Depth gradient of solvent in a slowly drying block copolymer film

Premises and conventions

A block copolymer film swollen with one solvent lies on a flat, impermeable substrate. The coordinate z is measured from the substrate, z = 0, towards the free surface, z = h(t). All quantities depend on z and on time t alone. The solvent volume fraction is s(z,t) and the polymer volume fraction is p(z,t) = 1 − s(z,t). The derivation uses these premises:

(a) Volumes add on mixing, so the film thickness is the sum of the solvent and polymer volumes per unit area.

(b) The polymer does not evaporate, and neither component crosses the substrate.

(c) In the frame in which the net volume flux vanishes, the solvent volume flux is j = −D ∂s/∂z. The mutual diffusivity D is constant.

(d) The free surface loses a solvent volume J per unit area and time. J is positive for drying, is measured relative to the moving surface, and is constant over the interval considered.

(e) Drying is slow in the sense that ε = Jh₀/D is small, where h₀ is the thickness at a reference instant t = 0. Results are given to first order in ε, for times comparable with h₀²/D.

(f) At the reference instant the polymer fraction differs from its depth average by an amount of first order in ε, or not at all.

Fluxes and the moving surface

By (a), the sum of the solvent and polymer volume fluxes does not vary with z. By (b), it is zero at the substrate, so it is zero throughout the film. The frame named in (c) is therefore the frame of the substrate. The polymer flux is −j, and since ∂s/∂z = −∂p/∂z,

−j = D ∂s/∂z = −D ∂p/∂z.

Conservation of polymer volume then gives

∂p/∂t = D ∂²p/∂z²,   0 < z < h(t).   (1)

At the substrate the polymer flux vanishes:

∂p/∂z = 0 at z = 0.   (2)

At the free surface the polymer moves with the surface, so its flux equals p dh/dt:

−D ∂p/∂z = p dh/dt at z = h.   (3)

The solvent lost through the surface is the solvent flux relative to the surface, J = j − s dh/dt. The polymer condition says −j = p dh/dt. Inserting it gives

J = −(p + s) dh/dt = −dh/dt.   (4)

The film thus thins at the rate J, and (3) becomes

D ∂p/∂z = J p at z = h.   (5)

In terms of the solvent fraction, (5) reads −D ∂s/∂z = J(1 − s). The factor 1 − s arises because the surface recedes while solvent leaves: the diffusive flux in the substrate frame supplies J less the solvent volume sJ swept up by the receding surface.

The polymer volume per unit area, P = ∫₀ʰ p dz, is constant. Its time derivative is p(h) dh/dt + D ∂p/∂z at z = h, which is −Jp(h) + Jp(h) = 0.

Coordinates that follow the thickness

Let x = z/h(t), which runs from 0 at the substrate to 1 at the surface, and write

p(z,t) = (P/h) f(x,t),   ∫₀¹ f dx = 1.   (6)

The function f describes the shape of the profile, and P/h is the depth-averaged polymer fraction. At fixed z, equation (4) gives ∂x/∂t = −(z/h²) dh/dt = xJ/h. The derivative of the prefactor is d(P/h)/dt = (P/h)(J/h). Hence

∂p/∂t = (P/h) [∂f/∂t + (J/h)(f + x ∂f/∂x)] = (P/h) [∂f/∂t + (J/h) ∂(xf)/∂x].

The right side of (1) is (P/h)(D/h²) ∂²f/∂x². Equating the two sides gives

∂f/∂t = (D/h²) ∂/∂x [∂f/∂x − (Jh/D) x f].   (7)

Conditions (2) and (5) become

∂f/∂x = 0 at x = 0,   ∂f/∂x = (Jh/D) f at x = 1.   (8)

The square bracket in (7) vanishes at both ends, which is the statement that no polymer leaves the film.

First order in the drying number

Define the dimensionless time T = Dt/h₀². With constant J, equation (4) integrates to

h = h₀ − Jt = h₀(1 − εT),   Jh/D = ε(1 − εT).   (9)

At fixed T the thickness changes by a fraction of order ε. This is the precise meaning of a nearly constant thickness here.

Write f = 1 + εg(x,T) + O(ε²). In (7) the term ∂²f/∂x² contributes ε ∂²g/∂x², and the term with Jh/D contributes −ε ∂(x·1)/∂x = −ε. The change of h in the prefactor D/h² multiplies terms that are already of order ε, so it enters at order ε². Therefore

∂g/∂T = ∂²g/∂x² − 1,   (10)

∂g/∂x = 0 at x = 0,   ∂g/∂x = 1 at x = 1,   ∫₀¹ g dx = 0.   (11)

The quasi-steady profile is the solution with ∂g/∂T = 0. Integrating g″ = 1 once, with zero slope at the substrate, gives g′ = x. This satisfies the surface condition as well. A second integration gives g = x²/2 + C, and the zero mean requires 1/6 + C = 0. Thus

gₛ(x) = x²/2 − 1/6.   (12)

Approach to the quasi-steady profile

The difference g − gₛ obeys the diffusion equation without a source, has zero slope at both ends and has zero mean. It can therefore be expanded in cosines without a constant term:

g(x,T) = gₛ(x) + Σ bₙ cos(nπx) exp(−n²π²T),   n = 1, 2, 3, …   (13)

bₙ = 2 ∫₀¹ [g(x,0) − gₛ(x)] cos(nπx) dx.

Each term decays, and the slowest has the decay time

τ = h₀²/(π²D).   (14)

The quasi-steady profile is thus reached for t ≫ τ from any initial shape allowed by (f).

For a film that is uniform at t = 0, g(x,0) = 0 and two integrations by parts give bₙ = −2(−1)ⁿ/(n²π²). The difference between surface and substrate is then

g(1,T) − g(0,T) = 1/2 − (4/π²) Σ exp(−m²π²T)/m²,   m = 1, 3, 5, …

Even terms cancel because the corresponding cosines are equal at the two ends. Dividing by the steady value 1/2 gives the attained fraction of the final difference:

φ(T) = 1 − (8/π²) Σ exp(−m²π²T)/m²,   m = 1, 3, 5, …   (15)

At T = 0 the sum of 1/m² over odd m is π²/8, so φ(0) = 0, as a uniform film requires.

The solvent profile

After the transient has decayed, (6) and (12) give

p(z,t) = (P/h) [1 + ε(x²/2 − 1/6)] + O(ε²).

Subtract this expression from its value at x = 1. Since s = 1 − p,

s(z) − s_top = p(h) − p(z) = (P/h)(ε/2)(1 − x²) + O(ε²),

where s_top = s(h,t). The average polymer fraction P/h differs from its surface value 1 − s_top by a term of order ε. Replacing one by the other in a term already of order ε changes the result at order ε². In the same way ε may be replaced by Jh/D with the current thickness. The result is

s(z) = s_top + (1 − s_top) (Jh/2D) (1 − z²/h²).   (16)

The solvent fraction is highest at the substrate and falls parabolically to the surface. The total difference is

Δs = s(0) − s_top = (1 − s_top) Jh/(2D).   (17)

In the limit s_top → 0 the coefficient of the parabola becomes Jh/(2D). At finite solvent content the factor 1 − s_top remains, even though the thickness is nearly constant. The depth average confirms it: the average solvent fraction is 1 − P/h, and its rate of change is

d(1 − P/h)/dt = −(P/h)(J/h).   (18)

To leading order this is −(1 − s_top)J/h. A uniform fall at this rate, inserted into ∂s/∂t = D ∂²s/∂z², gives the curvature ∂²s/∂z² = −(1 − s_top)J/(Dh), which is the curvature of (16).

A drying programme with a closed solution

The factor and the sign in (16) can be checked without an expansion. Replace the constant flux of premise (d) by a flux that varies as J = εD/h, with ε constant. Then Jh/D = ε at all times, and (7) has a time-independent solution for which the square bracket vanishes:

∂f/∂x = εxf,   f = A exp(εx²/2),   (19)

where A is fixed by the unit integral of f. Both conditions (8) hold. If the film has this shape initially, it keeps it, and

s(z) − s_top = (1 − s_top) {1 − exp[−(ε/2)(1 − z²/h²)]}.   (20)

The first term of the expansion in ε is (1 − s_top)(ε/2)(1 − z²/h²), in agreement with (16).

Which depth reaches the ordering composition first

Two further premises are needed. The copolymer is disordered where s exceeds a value s* and ordered where s is below it, with the same s* at every height. Both J and D keep their values while the composition s* travels through the film.

Let p₀ = P/h₀. From (9), P/h = p₀(1 + εT) to first order, so the quasi-steady polymer fraction is

p = p₀ [1 + ε(T + x²/2 − 1/6)] + O(ε²).   (21)

At a given time p increases with x, and at a given height it increases with T. The surface therefore reaches p* = 1 − s* first and the substrate reaches it last. A fixed composition corresponds to a fixed value of T + x²/2. If t_h is the time at which the surface reaches s*, the height z reaches it, to leading order in ε, at

t(z) = t_h + (h² − z²)/(2D).   (22)

The delay between surface and substrate is

Δt = h²/(2D).   (23)

The flux J has cancelled. A larger flux increases the composition difference (17) and the rate of composition change (18) by the same factor. Slower drying reduces the difference in composition between top and bottom, but to leading order in ε it leaves the delay unchanged.

Solving (22) for the height z* that has the composition s* at time t gives

z* = h √[1 − 2D(t − t_h)/h²],   t_h ≤ t ≤ t_h + Δt.   (24)

The region that meets the ordering condition thus begins at the free surface and grows towards the substrate. Its lower boundary moves inward with speed D/z*, which is D/h at the start.

The closed solution provides a check on the delay. For J = εD/h, equation (4) gives h(t)² = h² − 2εD(t − t_h), where h without an argument is the thickness at t_h. The polymer fraction is PA exp(ε/2)/h at the surface at t_h, and PA/h(t) at the substrate at time t. They are equal when h(t) = h exp(−ε/2). The delay is then

Δt = h² [1 − exp(−ε)]/(2εD),   (25)

which tends to h²/(2D) as ε → 0.

Numerical illustration

Consider a model film with thickness h = 1000 nm at the moment when its surface reaches the ordering composition, and with diffusivity D = 10⁻¹⁴ m²/s. The assumed solvent-volume flux is J = 0.5 nm/s, and the assumed ordering composition is s* = 0.3. The quasi-steady profile is taken to be established at this moment, so s_top = s*.

The drying number is

Jh/D = 0.050.

Equation (17) gives the difference between substrate and surface:

Δs = (1 − s*) Jh/(2D) = 0.0175.

The solvent fraction is 0.3 at the surface, 0.3131 at half height and 0.3175 at the substrate. The closed formula (20), evaluated for the same drying number, gives Δs = 0.0173.

By (18), the solvent fraction falls at the rate (1 − s*)J/h = 3.50 × 10⁻⁴ s⁻¹. The substrate reaches the ordering composition after the surface by

Δt = h²/(2D) = 50 s.

Half height reaches it 37.5 s after the surface. During the full delay the film thins by JΔt = 25 nm. For the drying programme with constant Jh, equation (25) gives a delay of 48.8 s.

The relative height z/h runs from the substrate to the free surface in the plot of the solvent fraction, drawn to leading order in ε at t_h, t_h + 3Δt/4 and t_h + Δt, with h = 1000 nm, D = 10⁻¹⁴ m²/s, J = 0.5 nm/s and s* = 0.3 held fixed. The parabola moves down without changing its shape, and its crossing with s* travels from the free surface through half height to the substrate.

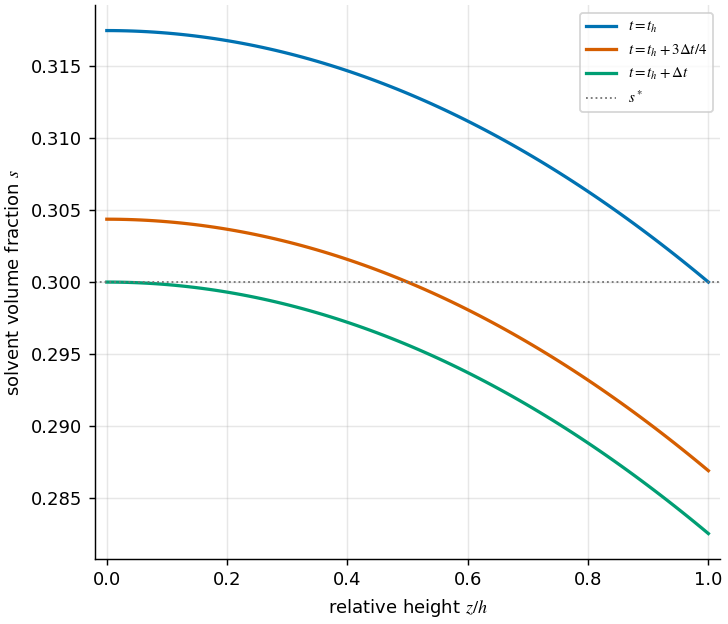

The slowest transient has the decay time τ = h²/(π²D) = 10.1 s. If the film starts from a uniform composition, (15) shows that it has attained 99.4 % of the quasi-steady composition difference after a drying time h²/(2D).

For this model film, the ordering composition therefore appears first at the free surface and arrives at the substrate 50 s later, while the composition difference across the film is 0.0175 in solvent volume fraction.